\section{Energy distribution of ions striking a sputtering cathode}

A direct-current diode discharge in krypton drives ions through a cathode sheath onto a tungsten target. An ion that crosses the sheath without a collision arrives with the full sheath energy $eV$. An ion that was created inside the sheath by charge exchange arrives with less. The derivation below finds how the arriving ion flux is divided among energies. The result is the Davis--Vanderslice distribution.

\subsection{Premises and conventions}

The coordinate $s$ is the distance from the cathode surface. The cathode lies at $s=0$ and the sheath edge at $s=L$. The voltage $V>0$ is the potential of the sheath edge relative to the cathode, $e>0$ is the elementary charge, and exponentials are written $\exp$. The premises are as follows.

\begin{enumerate}
\item The sheath is planar and steady. The field points towards the cathode, and its magnitude $\mathcal{E}(s)$ falls linearly from $\mathcal{E}_0$ at the cathode to zero at the sheath edge.
\item The ions are singly charged. They enter at $s=L$ moving towards the cathode, with a kinetic energy that is taken to the limit zero. No ionisation and no loss of charge occur inside the sheath, and no ions leave the cathode surface.
\item The one collision process is symmetric charge exchange,
\begin{equation}
\mathrm{Kr}^{+}_{\text{fast}}+\mathrm{Kr}_{\text{slow}}\rightarrow \mathrm{Kr}_{\text{fast}}+\mathrm{Kr}^{+}_{\text{slow}} .
\end{equation}
The electron transfer leaves both momenta unchanged. The gas atoms are at rest, so the new ion starts at rest and the new fast atom keeps the velocity of the old ion.
\item The gas density $n$ is uniform and the cross-section $\sigma$ does not depend on energy. The mean free path for charge exchange is therefore the constant
\begin{equation}
\lambda=\frac{1}{n\sigma}.
\label{eq:lambda}
\end{equation}
\end{enumerate}

Two dimensionless quantities carry the result:
\begin{equation}
a=\frac{L}{\lambda},\qquad x=\frac{E}{eV},
\label{eq:dimensionless}
\end{equation}
where $E$ is the kinetic energy of an ion at impact. The distribution is normalised to one arriving ion, so it describes fractions of the ion flux at the cathode, not fractions of the ion density in the sheath.

\subsection{Step 1: the potential in the sheath}

By the first premise,
\begin{equation}
\mathcal{E}(s)=\mathcal{E}_0\left(1-\frac{s}{L}\right).
\end{equation}
Its integral over the sheath must equal $V$:
\begin{equation}
V=\int_0^L\mathcal{E}(s)\,ds=\frac{\mathcal{E}_0L}{2},
\qquad\text{so}\qquad \mathcal{E}_0=\frac{2V}{L}.
\end{equation}
With the cathode as the zero of potential, the potential at distance $s$ is
\begin{equation}
\phi(s)=\int_0^s\mathcal{E}(s')\,ds'
=V\left(\frac{2s}{L}-\frac{s^2}{L^2}\right)
=V\left[1-\left(1-\frac{s}{L}\right)^2\right].
\label{eq:potential}
\end{equation}
This gives $\phi(0)=0$ and $\phi(L)=V$, as required.

\subsection{Step 2: the ion flux and the rate of charge exchange}

Let $\Gamma(s)$ be the magnitude of the ion flux towards the cathode. Each charge exchange removes one ion and creates another at the same place. No other process creates or removes ions inside the sheath. The steady continuity equation then has no net source, and
\begin{equation}
\frac{d\Gamma}{ds}=0.
\end{equation}
The flux $\Gamma$ is therefore the same at every $s$.

The number of charge exchanges per unit volume and time follows from the speeds of the ions. Let $g(v,s)\,dv$ be the density of ions at $s$ with speeds between $v$ and $v+dv$. All ions move towards the cathode, because they start at rest or with an inward velocity and the field accelerates them inward. Hence $\Gamma=\int v\,g\,dv$. An ion of speed $v$ collides with atoms at rest at the rate $n\sigma v$. The total rate per volume is
\begin{equation}
\int n\sigma v\,g(v,s)\,dv=n\sigma\Gamma=\frac{\Gamma}{\lambda}.
\label{eq:rate}
\end{equation}
The constant cross-section has removed the speed distribution from the answer. Slow ions are thus created at a uniform rate throughout the sheath, although the ions that create them have different energies at different places.

\subsection{Step 3: where the arriving ions were created}

Consider the slow ions created between $s$ and $s+ds$. By Eq.~\eqref{eq:rate} they start a flux $\Gamma\,ds/\lambda$. Each of them starts at rest and moves along the field, so its path to the cathode has length $s$.

Let $G(\ell)$ be the part of this flux that has covered a path $\ell$ without a further exchange. In the next element of path a fraction $d\ell/\lambda$ is lost:
\begin{equation}
dG=-G\,\frac{d\ell}{\lambda},
\qquad\text{so}\qquad
G(\ell)=G(0)\exp\left(-\frac{\ell}{\lambda}\right).
\end{equation}
Setting $\ell=s$ and dividing by $\Gamma$ gives the fraction of arriving ions that were created between $s$ and $s+ds$:
\begin{equation}
dP=\frac{1}{\lambda}\exp\left(-\frac{s}{\lambda}\right)ds,
\qquad 0<s<L.
\label{eq:birth}
\end{equation}
The ions that enter at the sheath edge have a path of length $L$. The fraction that completes it without charge exchange is
\begin{equation}
P_0=\exp\left(-\frac{L}{\lambda}\right)=\exp(-a).
\label{eq:peak}
\end{equation}
Together the two groups account for all arriving ions:
\begin{equation}
\int_0^L\frac{1}{\lambda}\exp\left(-\frac{s}{\lambda}\right)ds+P_0
=1-\exp(-a)+\exp(-a)=1.
\end{equation}

\subsection{Step 4: from place of creation to impact energy}

An ion created at rest at $s$ and not scattered afterwards gains the energy $e\phi(s)$. Equation~\eqref{eq:potential} gives
\begin{equation}
x=1-\left(1-\frac{s}{L}\right)^2 .
\label{eq:map}
\end{equation}
On $0\le s\le L$ this function rises monotonically from 0 to 1. Each energy therefore belongs to one place of creation. Since $1-s/L$ is not negative, the positive root applies:
\begin{equation}
s=L\left[1-(1-x)^{1/2}\right],
\qquad
\frac{ds}{dx}=\frac{L}{2}(1-x)^{-1/2}.
\label{eq:inverse}
\end{equation}
Let $f(x)\,dx$ be the fraction of arriving ions that have undergone charge exchange and have reduced energy between $x$ and $x+dx$. Conservation of the number of ions requires $f(x)\,dx=dP$. Inserting Eq.~\eqref{eq:inverse} into Eq.~\eqref{eq:birth} yields
\begin{equation}
f(x)=\frac{L}{2\lambda}\,(1-x)^{-1/2}
\exp\left\{-\frac{L}{\lambda}\left[1-(1-x)^{1/2}\right]\right\},
\qquad 0<x<1.
\label{eq:DV}
\end{equation}
The unscattered ions of Eq.~\eqref{eq:peak} arrive with $E=eV$. They add a sharp peak of weight $\exp(-L/\lambda)$ at $x=1$. Equation~\eqref{eq:DV} and this peak form the complete distribution. The density per unit of energy is $f(E/eV)/(eV)$.

With the gas law $n=p/(k_{\mathrm B}T)$, where $p$ is the pressure and $T$ the gas temperature, the parameter of the distribution is
\begin{equation}
a=\frac{L\,p\,\sigma}{k_{\mathrm B}T}.
\end{equation}
Under the stated premises, two discharges with equal $a$ have the same distribution in $x$, whatever their voltages.

\subsection{Step 5: the fraction above a given energy}

Let $S(x)$ be the fraction of ions that arrive with a reduced energy above $x$. By Eq.~\eqref{eq:map} these ions were created farther from the cathode than $s(x)$, or they entered at the edge and were not scattered. Their fraction is
\begin{equation}
S(x)=\int_{s(x)}^{L}\frac{1}{\lambda}\exp\left(-\frac{s}{\lambda}\right)ds+\exp(-a)
=\exp\left\{-a\left[1-(1-x)^{1/2}\right]\right\},
\qquad 0\le x<1.
\label{eq:S}
\end{equation}
Differentiation gives $-dS/dx=f(x)$, in agreement with Eq.~\eqref{eq:DV}. As $x$ approaches 1 from below, $S$ tends to $\exp(-a)$, which is the weight of the unscattered peak.

\subsection{Step 6: the shape of the continuous part}

The logarithmic derivative of Eq.~\eqref{eq:DV} is
\begin{equation}
\frac{d\ln f}{dx}=\frac{1}{2(1-x)}-\frac{a}{2(1-x)^{1/2}}
=\frac{1-a(1-x)^{1/2}}{2(1-x)} .
\end{equation}
For $a\le 1$ it is positive on $0<x<1$, and $f$ rises throughout. For $a>1$ the density first falls and then rises, with a minimum where $(1-x)^{1/2}=1/a$:
\begin{equation}
x_{\min}=1-\frac{1}{a^2},\qquad
f(x_{\min})=\frac{a^2}{2}\exp(1-a).
\label{eq:min}
\end{equation}

At $x\to1$ the density diverges as $(1-x)^{-1/2}$. The cause is the vanishing field at the sheath edge: the energy changes with place of creation as $dE/ds=e\mathcal{E}(s)$, so equal lengths near the edge map onto ever narrower energy intervals. The divergence is integrable. The continuous part within a width $\delta$ below $x=1$ has the weight
\begin{equation}
S(1-\delta)-\exp(-a)=\exp(-a)\left[\exp\left(a\,\delta^{1/2}\right)-1\right],
\end{equation}
which tends to zero with $\delta$. The unscattered peak keeps its finite weight in the same limit, so the two contributions are distinct.

A simple form appears for a sheath many free paths thick. Set $x=y/a$ and let $a\to\infty$ at fixed $y$. Then $a[1-(1-y/a)^{1/2}]\to y/2$, and
\begin{equation}
S\rightarrow\exp\left(-\frac{y}{2}\right)
=\exp\left(-\frac{E}{e\mathcal{E}_0\lambda}\right),
\end{equation}
because $y/2=ax/2=E/(e\mathcal{E}_0\lambda)$. In this limit the energy scale is the work done by the cathode field over one mean free path.

\subsection{Step 7: mean energy and a linear yield}

Let $x_t$ be a reduced threshold energy with $0\le x_t<1$. The mean excess of the reduced energy above it, counted as zero for ions below it, is
\begin{equation}
J(x_t)=\int_{x_t}^{1}(x-x_t)f(x)\,dx+(1-x_t)\exp(-a).
\end{equation}
Insert $f=-dS/dx$ and integrate by parts. The boundary term is $-(1-x_t)\exp(-a)$ and cancels the contribution of the peak, which leaves
\begin{equation}
J(x_t)=\int_{x_t}^{1}S(x)\,dx .
\end{equation}
The substitution $q=(1-x)^{1/2}$, $dx=-2q\,dq$, with $q_t=(1-x_t)^{1/2}$, gives
\begin{equation}
J(x_t)=\int_0^{q_t}2q\exp[-a(1-q)]\,dq
=\frac{2}{a^2}\left\{(aq_t-1)\exp[-a(1-q_t)]+\exp(-a)\right\}.
\label{eq:J}
\end{equation}
For $x_t=0$ this is the mean reduced energy of the arriving ions:
\begin{equation}
\langle x\rangle=\frac{2}{a^2}\left[a-1+\exp(-a)\right].
\label{eq:mean}
\end{equation}
Expansion for small $a$ gives $\langle x\rangle=1-a/3+\dots$, so a collisionless sheath delivers the full energy. For $a\to\infty$ the product $a\langle x\rangle$ tends to 2.

Equation~\eqref{eq:J} also averages a model sputtering yield that is zero up to a threshold energy $E_t$ and equals $b(E-E_t)$ above it, with a constant $b$. The mean yield per arriving ion is $b\,eV\,J(x_t)$ with $x_t=E_t/(eV)$. Ions that all arrived with $E=eV$ would give $b\,eV(1-x_t)$. The ratio of the two is
\begin{equation}
R=\frac{J(x_t)}{1-x_t}.
\label{eq:R}
\end{equation}
It counts sputtering by ions and leaves out sputtering by fast atoms.

\subsection{Step 8: the energy passed to fast atoms}

The energy that the ions do not bring to the cathode leaves them in charge exchange. By Eq.~\eqref{eq:rate}, the number of fast atoms created per arriving ion is
\begin{equation}
\frac{1}{\Gamma}\int_0^L\frac{\Gamma}{\lambda}\,ds=a.
\end{equation}
The field does the work $\int_0^L e\Gamma\mathcal{E}\,ds=e\Gamma V$ per unit area and time. The ions deliver the part $e\Gamma V\langle x\rangle$ to the cathode. In the steady state the remainder is the energy given to fast atoms. Their mean energy at creation is therefore
\begin{equation}
\langle E_{\text{atom}}\rangle=eV\,\frac{1-\langle x\rangle}{a}.
\label{eq:atom}
\end{equation}

A direct count confirms this balance. Put $u=s/L$ and consider the ions passing $u$. The argument of Step 3, applied to the part of the sheath between $u$ and the edge, gives the fraction $a\exp[-a(w-u)]\,dw$ that was created between $w$ and $w+dw$. These ions have the reduced energy $(1-u)^2-(1-w)^2$ at $u$. The unscattered fraction $\exp[-a(1-u)]$ has the reduced energy $(1-u)^2$. Integration by parts gives the mean reduced energy at $u$:
\begin{equation}
\eta(u)=\int_u^1 2(1-w)\exp[-a(w-u)]\,dw
=\frac{2(1-u)}{a}-\frac{2}{a^2}\left\{1-\exp[-a(1-u)]\right\}.
\end{equation}
All ions at $u$ have the same exchange probability per unit path, so $\eta(u)$ is also the mean energy of the atoms created there. Summed over the sheath, the energy passed to atoms per arriving ion is
\begin{equation}
a\int_0^1\eta(u)\,du=1-\frac{2}{a}+\frac{2}{a^2}\left[1-\exp(-a)\right]
=1-\langle x\rangle
\end{equation}
in units of $eV$, as the energy balance requires.

\subsection{Numerical illustration: krypton ions on a tungsten diode target}

The krypton pressure is 5 Pa. The model uses an assumed gas temperature of 300 K, an assumed charge-exchange cross-section of 0.4 nm$^2$, an assumed sheath thickness of 10 mm and an assumed sheath voltage of 1000 V. The results below are those of this model discharge.

The gas density is $n=p/(k_{\mathrm B}T)=$ 1.21 × 10²¹ m$^{-3}$. Equation~\eqref{eq:lambda} gives $\lambda=$ 2.07 mm, and hence $a=L/\lambda=$ 4.83. The unscattered peak has the weight $\exp(-a)=$ 0.00800. Differences of $S$ from Eq.~\eqref{eq:S} give the populations of four equal energy intervals:

\begin{center}
\begin{tabular}{ll}
Reduced impact energy $x$ & Fraction of arriving ions\\
\hline
$0$ to $1/4$ & 0.476\\
$1/4$ to $1/2$ & 0.281\\
$1/2$ to $3/4$ & 0.154\\
$3/4$ to $1$, without the peak & 0.0814\\
Peak at $x=1$ & 0.00800
\end{tabular}
\end{center}

The populations of the four intervals fall with energy. Since $a>1$, the density itself has a minimum, which Eq.~\eqref{eq:min} places at $x_{\min}=$ 0.957. The rise beyond it lies inside the last interval and does not reverse the order of the populations.

How does the krypton pressure change the energy distribution of the ions that have undergone charge exchange? The figure shows $f(x)$ from Eq.~\eqref{eq:DV} for three pressures, with the gas temperature held at 300 K, the cross-section at 0.4 nm$^2$ and the sheath thickness at 10 mm; the curves stop short of the divergence at $x=1$, and the unscattered peak is not drawn. At the lowest pressure the density rises throughout, at the middle one it falls and then rises, and at 5 Pa it is largest at low energies and falls over most of the range.

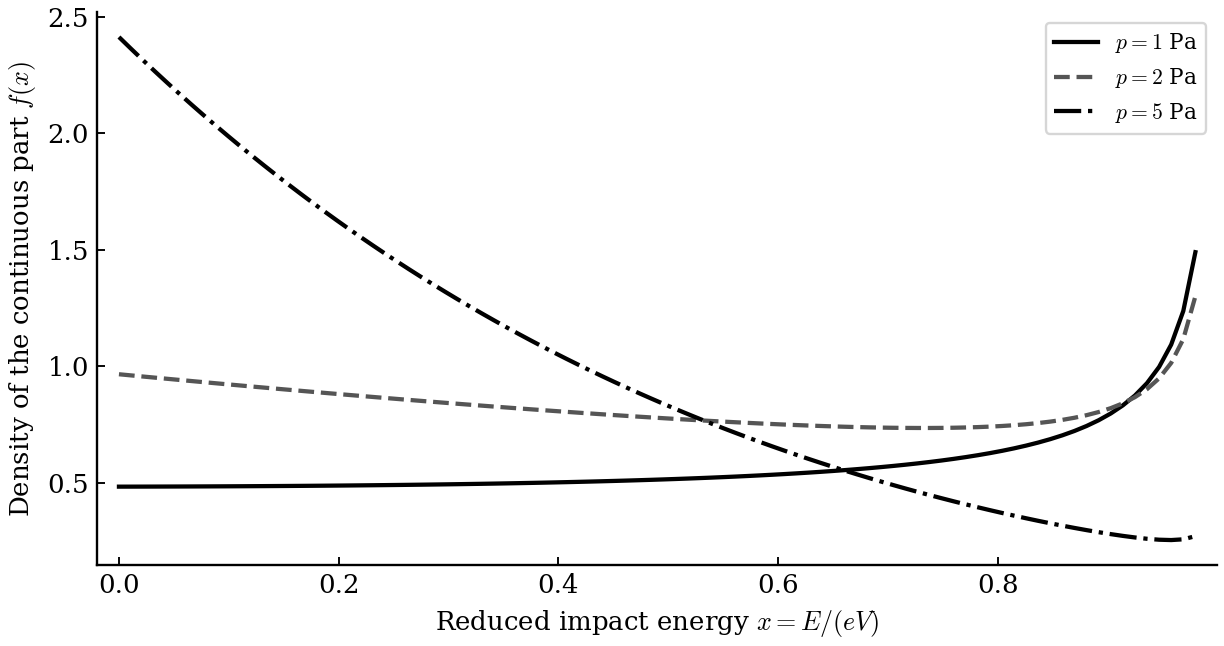

The mean reduced energy from Eq.~\eqref{eq:mean} is 0.329, which corresponds to a mean impact energy of 329 eV. Each arriving ion is accompanied by the creation of 4.83 fast atoms on average, and Eq.~\eqref{eq:atom} gives them a mean energy at creation of 139 eV. Together these atoms receive the fraction 0.671 of the energy supplied by the field, which is more than the ions bring to the target.

For the linear yield model with an assumed threshold of 50 eV, the reduced threshold is $x_t=$ 0.0500. Equation~\eqref{eq:R} then gives $R=$ 0.297. In this model, the ion contribution to the sputtered flux is smaller by this factor than an estimate that assigns the full energy $eV$ to every ion.